\section{Covariant and contravariant transformation under a change of cell}

\subsection{Premises and conventions}

Let $\mathbf a,\mathbf b,\mathbf c$ be a right-handed set of three non-coplanar vectors. Their components in a fixed Cartesian frame form the columns of the matrix
\begin{equation}
M=(\mathbf a\;\;\mathbf b\;\;\mathbf c),\qquad V=\det M>0,
\label{eq:M}
\end{equation}
where $V$ is the cell volume. Coordinates and direction indices are written as columns, and reflection indices as rows. A position $\mathbf r$ and a translation $\mathbf t$ are
\begin{equation}
\mathbf r=Mx,\quad \mathbf t=Mu,\qquad
x=\begin{pmatrix}x_1\\x_2\\x_3\end{pmatrix},\quad
u=\begin{pmatrix}u_1\\u_2\\u_3\end{pmatrix}.
\label{eq:direct}
\end{equation}
The entries of $u$ are the direction indices $[uvw]$.

The reciprocal vectors are defined without a factor $2\pi$: the product of a reciprocal and a direct basis vector is 1 if they carry the same letter and 0 otherwise. If $\mathbf a^*,\mathbf b^*,\mathbf c^*$ are the rows of a matrix $M^*$, this definition reads
\begin{equation}
M^*M=I,\qquad M^*=M^{-1}.
\label{eq:recip}
\end{equation}
The inverse exists because $\det M\neq0$. A vector $\mathbf g=h\mathbf a^*+k\mathbf b^*+l\mathbf c^*$ of reciprocal space then has the Cartesian row
\begin{equation}
\mathbf g^{T}=\eta M^*,\qquad \eta=(h,k,l).
\label{eq:g}
\end{equation}

For elastic scattering of a plane wave of wavelength $\lambda$ from the unit direction $\mathbf s_0$ into the unit direction $\mathbf s$, put $\mathbf g=(\mathbf s-\mathbf s_0)/\lambda$. Two equal scatterers separated by $\mathbf t$ have the path difference $(\mathbf s-\mathbf s_0)\cdot\mathbf t$, and hence a phase difference of magnitude $2\pi\,\mathbf g\cdot\mathbf t$. All scatterers related by lattice translations are in phase if $\mathbf g\cdot\mathbf t$ is an integer for every lattice vector $\mathbf t$. For a primitive basis this is equivalent to integral $h,k,l$. Taking $\mathbf t=\mathbf a,\mathbf b,\mathbf c$ in turn shows that the indices must be integers; conversely, integral $\eta$ and $u$ give an integral product $\eta u$.

A second basis is now introduced by
\begin{equation}
(\mathbf a',\mathbf b',\mathbf c')=(\mathbf a,\mathbf b,\mathbf c)P,
\qquad M'=MP,\qquad \det P>0.
\label{eq:P}
\end{equation}
The first column of $P$ therefore contains the components of $\mathbf a'$ in the old basis:
\begin{equation}
\mathbf a'=P_{11}\mathbf a+P_{21}\mathbf b+P_{31}\mathbf c .
\end{equation}
The origin is kept. The vectors $\mathbf r$, $\mathbf t$ and $\mathbf g$ are properties of the crystal and the experiment, so they stay fixed while their components change.

\subsection{Reflection indices transform with $P$}

Multiplying Eq.~\eqref{eq:g} from the right by $M$ and using Eq.~\eqref{eq:recip} gives
\begin{equation}
\eta=\mathbf g^{T}M=(\mathbf g\cdot\mathbf a,\;\mathbf g\cdot\mathbf b,\;\mathbf g\cdot\mathbf c).
\label{eq:laue}
\end{equation}
This relation holds in any basis. In the new one,
\begin{equation}
\eta'=\mathbf g^{T}M'=\mathbf g^{T}MP=\eta P,
\end{equation}
or, written out,
\begin{equation}
(h',k',l')=(h,k,l)P.
\label{eq:cov}
\end{equation}
The indices follow the same rule as the row of basis vectors in Eq.~\eqref{eq:P}. Quantities with this behaviour are called covariant.

\subsection{Coordinates, directions and reciprocal vectors transform with $P^{-1}$}

The same position has two descriptions, $Mx=M'x'=MPx'$. Multiplication from the left by $M^{-1}$ and then by $P^{-1}$ gives
\begin{equation}
x'=P^{-1}x,\qquad u'=P^{-1}u.
\label{eq:contra}
\end{equation}
The second relation follows from the same steps applied to $\mathbf t$. Quantities with this behaviour are called contravariant.

For the reciprocal basis, Eq.~\eqref{eq:recip} applied to the new cell gives
\begin{equation}
M^{*\prime}=(MP)^{-1}=P^{-1}M^{-1}=P^{-1}M^*,
\end{equation}
that is,
\begin{equation}
\begin{pmatrix}\mathbf a^{*\prime}\\ \mathbf b^{*\prime}\\ \mathbf c^{*\prime}\end{pmatrix}
=P^{-1}\begin{pmatrix}\mathbf a^{*}\\ \mathbf b^{*}\\ \mathbf c^{*}\end{pmatrix}.
\label{eq:recipbasis}
\end{equation}
The two rules together leave the scattering vector unchanged, because $\eta'M^{*\prime}=\eta PP^{-1}M^*=\eta M^*$.

Two successive changes, first by $P_1$ and then by $P_2$, give $M''=MP_1P_2$. The rules above then hold with $P=P_1P_2$, so that $\eta''=\eta P_1P_2$ and $x''=P_2^{-1}P_1^{-1}x$.

\subsection{The invariant product}

Equations~\eqref{eq:cov} and \eqref{eq:contra} combine to
\begin{equation}
h'u'_1+k'u'_2+l'u'_3=\eta'u'=\eta PP^{-1}u=\eta u=hu_1+ku_2+lu_3 .
\label{eq:inv}
\end{equation}
The value equals $\mathbf g\cdot\mathbf t$, as Eqs.~\eqref{eq:direct}--\eqref{eq:g} show. If it vanishes, the direction lies in the planes normal to $\mathbf g$, and this zone condition has the same form in both cells. With $x$ in place of $u$, the same argument shows that the phase $2\pi\eta x$ of a scatterer at $\mathbf r$ does not depend on the cell.

If $u'$ is afterwards multiplied by a factor $q$ to clear fractions, it describes the vector $q\mathbf t$, and the product becomes $q\,\eta u$. The zone condition survives this rescaling, whereas a nonzero value of the product does not unless $q=1$.

\subsection{Metric, volume and interplanar spacing}

The scalar products of the basis vectors form the metric matrix $G=M^TM$. Substituting $M'=MP$ gives
\begin{equation}
G'=(MP)^T(MP)=P^TGP.
\label{eq:G}
\end{equation}
The product rule for determinants gives the volume,
\begin{equation}
V'=\det(MP)=V\det P .
\label{eq:V}
\end{equation}

The planes $\mathbf g\cdot\mathbf r=m$ with integral $m$ are normal to $\mathbf g$ and have the spacing $d=1/|\mathbf g|$. From Eq.~\eqref{eq:g} and $M^*M^{*T}=(M^TM)^{-1}=G^{-1}$,
\begin{equation}
\frac1{d^2}=\mathbf g^T\mathbf g=\eta G^{-1}\eta^T .
\label{eq:d}
\end{equation}
This spacing is the same in both descriptions:
\begin{equation}
\eta'G'^{-1}\eta'^T
=\eta P\,P^{-1}G^{-1}(P^T)^{-1}\,P^T\eta^T
=\eta G^{-1}\eta^T .
\end{equation}
If $2\theta$ is the angle between $\mathbf s$ and $\mathbf s_0$, then
\begin{equation}
|\mathbf s-\mathbf s_0|^2=2-2\cos2\theta=4\sin^2\theta .
\end{equation}
With $|\mathbf g|=1/d$ this becomes Bragg's law,
\begin{equation}
\lambda=2d\sin\theta .
\label{eq:bragg}
\end{equation}
A change of cell therefore relabels a reflection and leaves its scattering angle alone.

\subsection{Integral $P$ and the number of reciprocal nodes}

Let the old basis be primitive for a lattice $L$, and let $P$ have integral elements with $\det P=n$. The new vectors generate a sublattice $L'$ of $L$. A lattice has one node per primitive cell, so by Eq.~\eqref{eq:V} each cell of $L'$ contains $n$ nodes of $L$. The reciprocal cell has volume $\det M^*=1/V$, which becomes $1/(nV)$. The reciprocal lattice of $L'$ thus has $n$ times as many nodes per unit volume as that of $L$.

Integral $\eta$ gives integral $\eta P$, so every old reciprocal node is retained. Each additional node has a row $\eta=\eta'P^{-1}$ with at least one fractional entry, since a row of three integers would label an old node.

Suppose that the atomic arrangement repeats with all translations of $L$. The large cell then contains $n$ copies of the contents of the small cell, displaced by representatives $\mathbf t_1,\dots,\mathbf t_n$ of the nodes of $L$ modulo $L'$. With $u_m$ the column of $\mathbf t_m$ in the old basis, the structure factors, each summed over its own cell, obey
\begin{equation}
F'=F\,S,\qquad S=\sum_{m=1}^{n}e^{2\pi i\,\eta u_m}.
\label{eq:S}
\end{equation}
Here $F$ denotes the sum over the small cell evaluated at the same $\mathbf g$. For integral $\eta$ every term of $S$ is 1, so $S=n$ and $F'/V'=F/V$. For an additional node there is a translation of $L$, with column $u$, for which $\eta u$ is not an integer. Adding this translation to all representatives permutes them modulo $L'$, and a vector of $L'$ changes no term because $\eta'$ is integral. Hence
\begin{equation}
S=e^{2\pi i\eta u}S,\qquad e^{2\pi i\eta u}\neq1,
\end{equation}
and therefore $S=0$. Integrality of $\eta'P^{-1}$ is thus the reflection condition that a larger cell imposes on an unchanged crystal.

\subsection{Rhombohedral to obverse hexagonal axes}

The obverse hexagonal cell of a rhombohedral lattice is defined by
\begin{equation}
\mathbf a_H=\mathbf a_R-\mathbf b_R,\quad
\mathbf b_H=\mathbf b_R-\mathbf c_R,\quad
\mathbf c_H=\mathbf a_R+\mathbf b_R+\mathbf c_R .
\end{equation}
Placing these components in columns gives
\begin{equation}
P_H=\begin{pmatrix}1&0&1\\-1&1&1\\0&-1&1\end{pmatrix},\qquad \det P_H=3 .
\end{equation}
By Eq.~\eqref{eq:cov},
\begin{equation}
(h,k,l)_H=(h-k,\;k-l,\;h+k+l)_R .
\label{eq:hex}
\end{equation}

The metric confirms the shape of the cell. For rhombohedral edge $a_R$ and angle $\alpha$, the diagonal elements of $G_R$ are $a_R^2$ and the others are $a_R^2\cos\alpha$. Equation~\eqref{eq:G} gives
\begin{equation}
G_H=a_R^2\begin{pmatrix}
2(1-\cos\alpha)&-(1-\cos\alpha)&0\\
-(1-\cos\alpha)&2(1-\cos\alpha)&0\\
0&0&3(1+2\cos\alpha)\end{pmatrix}.
\end{equation}
The first two edges are equal, the cosine of their angle is $-1/2$, and the third edge is perpendicular to both.

The inverse matrix is
\begin{equation}
P_H^{-1}=\frac13\begin{pmatrix}2&-1&-1\\1&1&-2\\1&1&1\end{pmatrix}.
\end{equation}
The row $\eta_HP_H^{-1}$ has the entries $(2h+k+l)/3$, $(-h+k+l)/3$ and $(-h-2k+l)/3$, with hexagonal indices on the right. The three numerators differ from one another by multiples of 3. All three entries are therefore integers exactly when $-h+k+l$ is a multiple of 3, which is the obverse reflection condition.

\subsection{Pseudocubic to \textit{Pbnm} axes}

Consider a model gate-oxide layer of composition CaTiO$_3$ with the GdFeO$_3$-type structure, described in the setting \textit{Pbnm}. Its orthorhombic axes (subscript $o$) are related to pseudocubic axes (subscript $p$) by the choice
\begin{equation}
\mathbf a_o=\mathbf a_p-\mathbf b_p,\quad
\mathbf b_o=\mathbf a_p+\mathbf b_p,\quad
\mathbf c_o=2\mathbf c_p ,
\end{equation}
so that
\begin{equation}
P_o=\begin{pmatrix}1&1&0\\-1&1&0\\0&0&2\end{pmatrix},\quad
P_o^{-1}=\begin{pmatrix}\frac12&-\frac12&0\\ \frac12&\frac12&0\\0&0&\frac12\end{pmatrix},\quad
\det P_o=4 .
\end{equation}
The indices in the two descriptions obey
\begin{equation}
(h,k,l)_o=(h-k,\;h+k,\;2l)_p,\qquad
(h,k,l)_p=\left(\tfrac{h+k}2,\;\tfrac{k-h}2,\;\tfrac l2\right)_o .
\label{eq:pbnm}
\end{equation}
Integral \textit{Pbnm} indices thus give integral pseudocubic indices if and only if $h_o+k_o$ and $l_o$ are both even.

The representatives $0$, $\mathbf a_p$, $\mathbf c_p$ and $\mathbf a_p+\mathbf c_p$ have the \textit{Pbnm} coordinates $(0,0,0)$, $(\frac12,\frac12,0)$, $(0,0,\frac12)$ and $(\frac12,\frac12,\frac12)$. They are distinct modulo integers, and their number equals $\det P_o$. Equation~\eqref{eq:S} becomes
\begin{equation}
S=\left[1+(-1)^{h_o+k_o}\right]\left[1+(-1)^{l_o}\right].
\label{eq:Spbnm}
\end{equation}
A nonzero structure factor at a node with $S=0$ therefore proves that the arrangement does not repeat with all pseudocubic translations. The pseudocubic vectors remain a valid basis in that case, because Eqs.~\eqref{eq:cov}--\eqref{eq:d} do not require them to be lattice translations.

Inverting Eq.~\eqref{eq:G} for orthogonal axes of lengths $a_o,b_o,c_o$ gives
\begin{equation}
G_p=(P_o^{-1})^TG_oP_o^{-1}=\frac14\begin{pmatrix}
a_o^2+b_o^2&b_o^2-a_o^2&0\\
b_o^2-a_o^2&a_o^2+b_o^2&0\\
0&0&c_o^2\end{pmatrix}.
\end{equation}
Reading off the elements yields
\begin{equation}
a_p=b_p=\tfrac12\sqrt{a_o^2+b_o^2},\quad
c_p=\tfrac12c_o,\quad
\cos\gamma_p=\frac{b_o^2-a_o^2}{b_o^2+a_o^2}.
\label{eq:pc}
\end{equation}
The spacing in terms of pseudocubic indices follows from Eqs.~\eqref{eq:d} and \eqref{eq:pbnm}:
\begin{equation}
\frac1{d^2}=\frac{(h_p-k_p)^2}{a_o^2}+\frac{(h_p+k_p)^2}{b_o^2}+\frac{(2l_p)^2}{c_o^2}.
\label{eq:dpc}
\end{equation}

\subsection{Numerical illustration}

Let the model layer have the assumed cell lengths $a_o=5.4$~\AA, $b_o=5.45$~\AA\ and $c_o=7.65$~\AA, and let the X-ray wavelength be $\lambda=1.5$~\AA. Equation~\eqref{eq:pc} gives $a_p=b_p=3.836$~\AA, $c_p=3.825$~\AA\ and $\gamma_p=89.47^\circ$. The orthorhombic cell volume is $225.1$~\AA$^3$, and division by $\det P_o=4$ gives the pseudocubic volume $56.28$~\AA$^3$.

For cubic axes the nodes $(1,-1,0)_p$, $(1,0,1)_p$ and $(1,1,0)_p$ would share one spacing. In the model they do not. Equations~\eqref{eq:pbnm}, \eqref{eq:dpc} and \eqref{eq:bragg} give the following values, where the last row is an additional node with a half-integral pseudocubic index.

\begin{center}
\begin{tabular}{cccc}
\hline
pseudocubic & \textit{Pbnm} & $d$ (\AA) & $2\theta$ (degrees)\\
\hline
$(1,-1,0)$ & $(2,0,0)$ & 2.700 & 32.26\\
$(1,0,1)$ & $(1,1,2)$ & 2.709 & 32.15\\
$(1,1,0)$ & $(0,2,0)$ & 2.725 & 31.95\\
$(1,1,\frac12)$ & $(0,2,1)$ & 2.567 & 33.98\\
\hline
\end{tabular}
\end{center}

The invariant product can be followed for the last node and the centre of the pseudocubic cell, $x_p=(\frac12,\frac12,\frac12)^T$. Equation~\eqref{eq:contra} gives $x_o=(0,\frac12,\frac14)^T$. The two evaluations are
\begin{equation}
\eta_px_p=\tfrac12+\tfrac12+\tfrac14=\tfrac54,\qquad
\eta_ox_o=0+1+\tfrac14=\tfrac54 ,
\end{equation}
so a scatterer at this point contributes with the same phase in either cell. For the same node $l_o=1$, and Eq.~\eqref{eq:Spbnm} gives $S=0$: a structure factor there would have to come from a departure from the pseudocubic repeat.

The scattering angle $2\theta$ of the three nodes with integral pseudocubic indices is plotted against the cell length $b_o$, with $a_o=5.4$~\AA, $c_o=7.65$~\AA\ and $\lambda=1.5$~\AA\ held fixed. The angle of $(1,-1,0)_p$ does not depend on $b_o$, while that of $(1,1,0)_p$ falls more steeply than that of $(1,0,1)_p$. The curves of $(1,-1,0)_p$ and $(1,1,0)_p$ cross at $b_o=a_o$, where $\gamma_p$ is a right angle, and they exchange their order there.

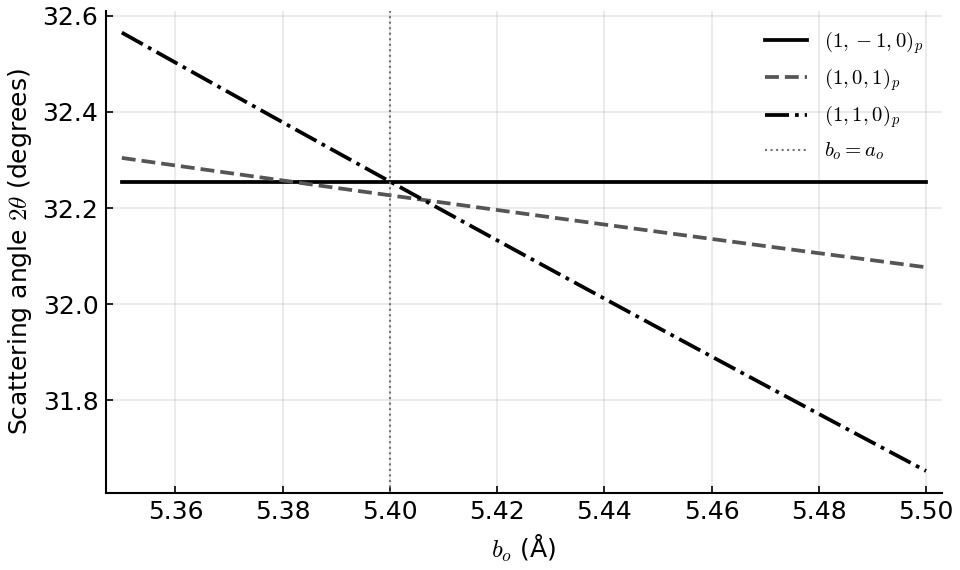

